\paragraph{The question.}
An InGaAs/InAlAs well holds electrons of density $n=10^{12}$~cm$^{-2}$, separated from a sheet of donors by a spacer $d=20$~nm. How does the ratio $R=\tau_t/\tau_q$ of transport to quantum lifetime respond when (1) the spacer is doubled, (2) the electron density is doubled, (3) the donor density is doubled, (4) the effective mass is doubled, or (5) charged impurities of density $N_w=10^{9}$~cm$^{-2}$ are added in the plane of the electrons? Each change is made alone, from the same starting point.

\paragraph{The premises.}
The electrons form a sheet of zero thickness at zero temperature, with one parabolic, spin-degenerate band, so that $k_F=\sqrt{2\pi n}$. The donors are singly charged and placed at random with density $N_i$. Any further charge needed for neutrality is uniform and neither scatters nor screens, so $n$ and $N_i$ are independent. Scattering is treated in the Born approximation with Thomas--Fermi screening, in SI units. We assume a mass $m=0.04\,m_e$, a uniform relative permittivity $\varepsilon=14$ and $N_i=10^{12}$~cm$^{-2}$; all numbers below belong to this model.

\paragraph{Two lifetimes from one potential.}
A donor at distance $d$ produces in the electron plane a screened potential energy whose Fourier transform has the magnitude
\begin{equation}
V(q)=\frac{e^2}{2\varepsilon\varepsilon_0}\,\frac{e^{-qd}}{q+q_s}
=\frac{\pi\hbar^2}{m}\,\frac{e^{-qd}}{1+q/q_s},
\qquad q_s=\frac{me^2}{2\pi\varepsilon\varepsilon_0\hbar^2}.
\end{equation}
Deflection through an angle $\theta$ transfers the wave number $q=2k_F\sin(\theta/2)$. The golden rule gives
\begin{equation}
\frac{1}{\tau_q}=\frac{mN_i}{\pi\hbar^3}\int_0^\pi V^2\,\mathrm{d}\theta,
\qquad
\frac{1}{\tau_t}=\frac{mN_i}{\pi\hbar^3}\int_0^\pi V^2(1-\cos\theta)\,\mathrm{d}\theta .
\end{equation}
Thus $1/\tau_q$ is the total rate of scattering out of a state, while $1/\tau_t$ weights each event by the fraction of forward momentum lost. The Drude mobility is $\mu=e\tau_t/m$; with the quantum mobility defined as $\mu_q=e\tau_q/m$, the ratio is $R=\mu/\mu_q$.

Put $x=\sin(\theta/2)$, so that $1-\cos\theta=2x^2$, and define $a=2k_Fd$ and $s=q_s/2k_F$. Then
\begin{equation}\label{eq:int}
I_j(a,s)=\int_0^1 x^j w(x)\,\mathrm{d}x,
\qquad w(x)=\frac{e^{-2ax}}{(1+x/s)^2\sqrt{1-x^2}},
\end{equation}
\begin{equation}\label{eq:full}
\frac{1}{\tau_q}=\frac{2\pi\hbar N_i}{m}\,I_0,
\qquad
\frac{1}{\tau_t}=\frac{4\pi\hbar N_i}{m}\,I_2,
\qquad
R=\frac{I_0}{2I_2}.
\end{equation}

\paragraph{Where the square comes from.}
For $a\gg1$ the exponential confines scattering to small angles. Substitute $u=2ax=2qd$, replace the square root by 1 and extend the upper limit to infinity. With $b=as=q_sd$,
\begin{equation}\label{eq:small}
I_j\simeq\frac{J_j(b)}{(2a)^{j+1}},
\qquad
J_j(b)=\int_0^\infty\frac{u^je^{-u}\,\mathrm{d}u}{(1+u/2b)^2},
\qquad
R\simeq a^2F(b),
\end{equation}
where $F=2J_0/J_2$. If also $b\gg1$, then $J_j\to j!$ and
\begin{equation}\label{eq:lead}
\frac{1}{\tau_q}\simeq\frac{\pi\hbar N_i}{2mk_Fd},
\qquad
\frac{1}{\tau_t}\simeq\frac{\pi\hbar N_i}{8m(k_Fd)^3},
\qquad
R\simeq(2k_Fd)^2 .
\end{equation}
In this limit the angle $\theta\simeq u/a$ is distributed exponentially with mean $1/a$. A collision removes on average the fraction $\langle\theta^2\rangle/2=1/a^2$ of the forward momentum, so $a^2$ collisions fit into one transport lifetime.

\paragraph{What ``strongly screened'' has to mean.}
The wave numbers that matter are of order $1/d$. The condition for Eq.~\eqref{eq:lead} is therefore $q_sd\gg1$ together with $k_Fd\gg1$; $q_s$ need not exceed $2k_F$. Expanding the screening factor as $1-u/b$ gives $J_0\simeq1-1/b$ and $J_2\simeq2(1-3/b)$, hence
\begin{equation}\label{eq:corr}
R\simeq(2k_Fd)^2\left(1+\frac{2}{q_sd}\right)
\end{equation}
to first order in $1/b$. The model has $k_F=0.251$~nm$^{-1}$ and $q_s=0.108$~nm$^{-1}$, so $a=10.0$, $s=0.215$ and $b=2.16$. The correction $2/b=0.93$ is comparable with 1, and the predictions must include it.

\paragraph{The signs need no expansion.}
Let $\langle g\rangle_j$ be the mean of $g(x)$ with weight $x^jw$. For increasing $g$, the difference $\langle g\rangle_2-\langle g\rangle_0$ is the covariance of $g$ and $x^2$ under the weight $w$, divided by $\langle x^2\rangle_0$. It is positive by Chebyshev's integral inequality. Since $\partial\ln w/\partial\ln a=-2ax$ and $\partial\ln w/\partial\ln s=2x/(x+s)$,
\begin{equation}\label{eq:exp}
\begin{aligned}
\alpha&\equiv\frac{\partial\ln R}{\partial\ln a}=2a\left(\langle x\rangle_2-\langle x\rangle_0\right)>0,\\
\beta&\equiv-\frac{\partial\ln R}{\partial\ln s}
=2\left(\left\langle\frac{x}{x+s}\right\rangle_2-\left\langle\frac{x}{x+s}\right\rangle_0\right)>0 .
\end{aligned}
\end{equation}
With $a\propto d\sqrt n$ and $s\propto m/(\varepsilon\sqrt n)$, small changes obey
\begin{equation}\label{eq:resp}
\delta\ln R=\alpha\,\delta\ln d+\frac{\alpha+\beta}{2}\,\delta\ln n-\beta\,\delta\ln\frac{m}{\varepsilon}.
\end{equation}
Equation~\eqref{eq:lead} corresponds to $\alpha=2$ and $\beta=0$. Equation~\eqref{eq:small} gives $\alpha+\beta=2$ for any $b$.

\paragraph{Prediction 1: twice the spacer.}
The cone of scattering narrows and $R$ rises. At leading order $\tau_q$ doubles and $\tau_t$ grows eightfold, so $R$ quadruples. But $b$ doubles too, which shrinks the screening correction. Equation~\eqref{eq:corr} predicts the smaller factor $4(b+1)/(b+2)=3.04$.

\paragraph{Prediction 2: twice the electron density.}
The same momentum transfer deflects a faster electron less, so $R$ rises. Since $q_s$ does not contain $n$, $F(b)$ is unchanged. The factor is 2 in the small-angle limit, whatever the strength of screening.

\paragraph{Prediction 3: twice the donor density.}
Collisions become twice as frequent, with the same angular distribution. Both lifetimes halve and $R$ stays fixed.

\paragraph{Prediction 4: twice the mass.}
The mass cancels from the leading ratio, but it doubles $q_s$. The factor $(1+q/q_s)^{-2}$ then falls more slowly with $q$, larger angles gain weight, and $R$ drops. Equation~\eqref{eq:corr} predicts the factor $(b+1)/(b+2)=0.76$. Halving $\varepsilon$ has the same effect on $R$.

\paragraph{Prediction 5: impurities in the well.}
Take them singly charged, random and uncorrelated with the donors. The rates then add: $I_j(a,s)$ in Eq.~\eqref{eq:full} becomes $I_j(a,s)+\eta I_j(0,s)$, with $\eta=N_w/N_i$. If the new impurities cause a fraction $f$ of all collisions and have the ratio $R_w=I_0(0,s)/2I_2(0,s)$ by themselves, then
\begin{equation}\label{eq:mix}
\frac{1}{R_{\mathrm{tot}}}=\frac{1-f}{R}+\frac{f}{R_w}.
\end{equation}
Because $\alpha>0$, we have $R_w<R$, and the ratio drops. For its size, use the $s\ll1$ forms $I_0(0,s)\simeq s$ and $I_2(0,s)\simeq\pi s^2/2$ with the leading donor values $I_0\simeq1/2a$ and $I_2\simeq1/4a^3$:
\begin{equation}
\frac{R_{\mathrm{tot}}}{R}\approx\frac{1+2\eta b}{1+2\pi\eta ab^2}=0.78.
\end{equation}
The change sits mainly in the denominator, that is, in $\tau_t$.

\paragraph{The calculation.}
Numerical integration of Eq.~\eqref{eq:int} gives $R=177$ at the starting point, against $(2k_Fd)^2=101$. The small-angle form $a^2F(b)$ gives $178$, so the excess comes from finite screening. Equation~\eqref{eq:exp} yields $\alpha=1.62$ and $\beta=0.394$, and the density exponent in Eq.~\eqref{eq:resp} is $1.01$. The last three columns of the table give the factor by which $R$ changes.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Change & $\tau_q$ (ps) & $\tau_t$ (ps) & $R$ & Eq.~\eqref{eq:lead} & Predicted & Integrated\\
\hline
none & $0.154$ & $27.3$ & $177$ & 1 & 1 & 1\\
(1) $2d$ & $0.267$ & $152$ & $567$ & 4 & $3.04$ & $3.20$\\
(2) $2n$ & $0.219$ & $77.7$ & $355$ & 2 & 2 & $2.01$\\
(3) $2N_i$ & $0.0772$ & $13.7$ & $177$ & 1 & 1 & 1\\
(4) $2m$ & $0.267$ & $37.6$ & $141$ & 1 & $0.76$ & $0.79$\\
(5) $N_w$ added & $0.154$ & $20.0$ & $130$ & -- & $0.78$ & $0.74$\\
\hline
\end{tabular}
\end{center}

Every predicted sign holds, and every predicted factor lies within a tenth of the integrated one. In case (5) this agreement involves a partial cancellation, since both estimates of $I_2$ exceed the integrals they replace. There $R_w=2.74$, and the added impurities raise the quantum rate by $0.57$ per cent but the transport rate by $37$ per cent.

\paragraph{Reading the ratio backwards.}
Inverting Eq.~\eqref{eq:lead} defines an apparent spacer $d_{\mathrm{app}}=\sqrt R/2k_F$. By Eq.~\eqref{eq:corr} it tends to $d+1/q_s$ for large $a$ and $b$. The integrated ratio gives $d_{\mathrm{app}}=26.5$~nm for the actual $20$~nm, and $22.8$~nm once the impurities of case (5) are present. Finite screening lengthens the apparent spacer and impurities in the well shorten it, so agreement between $d_{\mathrm{app}}$ and $d$ does not by itself establish that the remote sheet limits the mobility.

With impurities in the well, $R$ passes through a maximum as the spacer widens, because their contribution to $1/\tau_t$ stays fixed while that of the donors dies away; one measured ratio can then belong to two different spacers. The plot shows $R$ against $d$ with and without $N_w=10^{9}$~cm$^{-2}$, at fixed $n=10^{12}$~cm$^{-2}$, $N_i=10^{12}$~cm$^{-2}$, $m=0.04\,m_e$ and $\varepsilon=14$. For the donors alone the integrated ratio keeps rising and approaches $(2k_Fd)^2$ from above, and Eq.~\eqref{eq:corr} comes close to it at much smaller spacers than the leading form does.

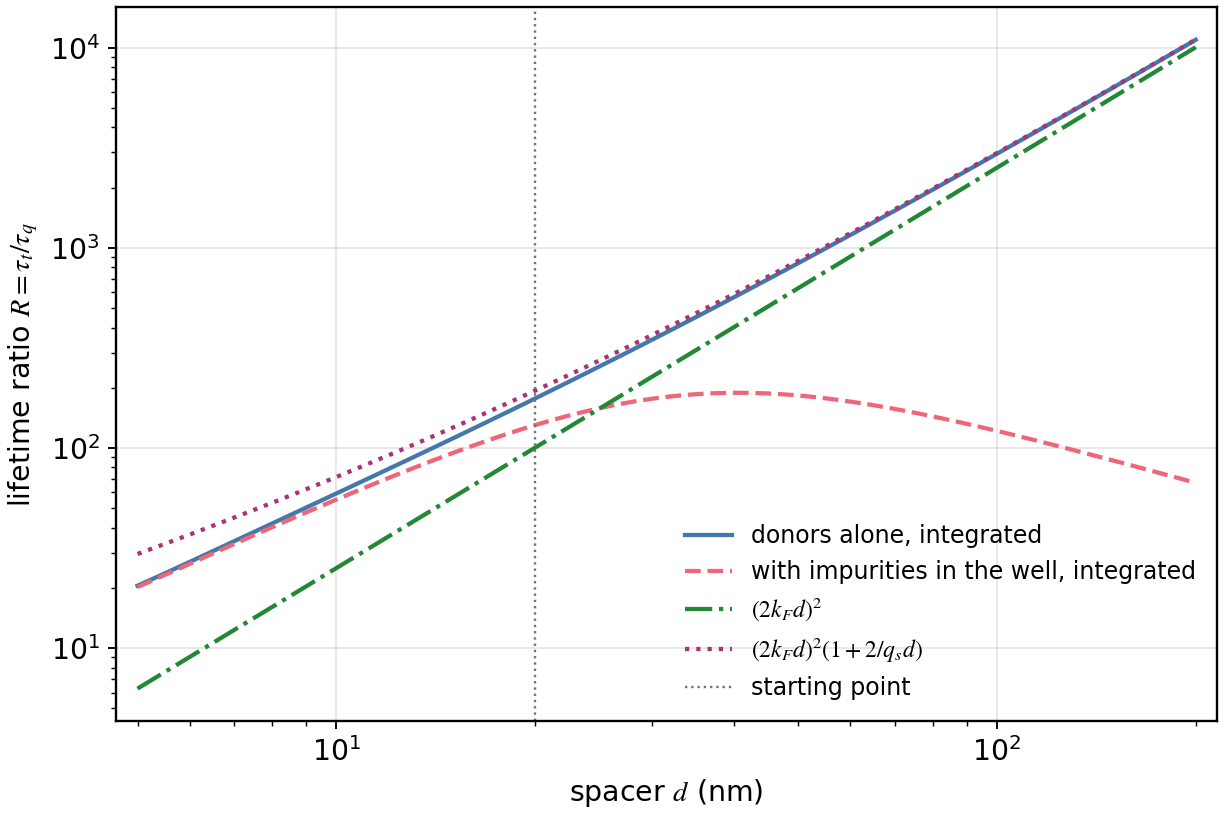

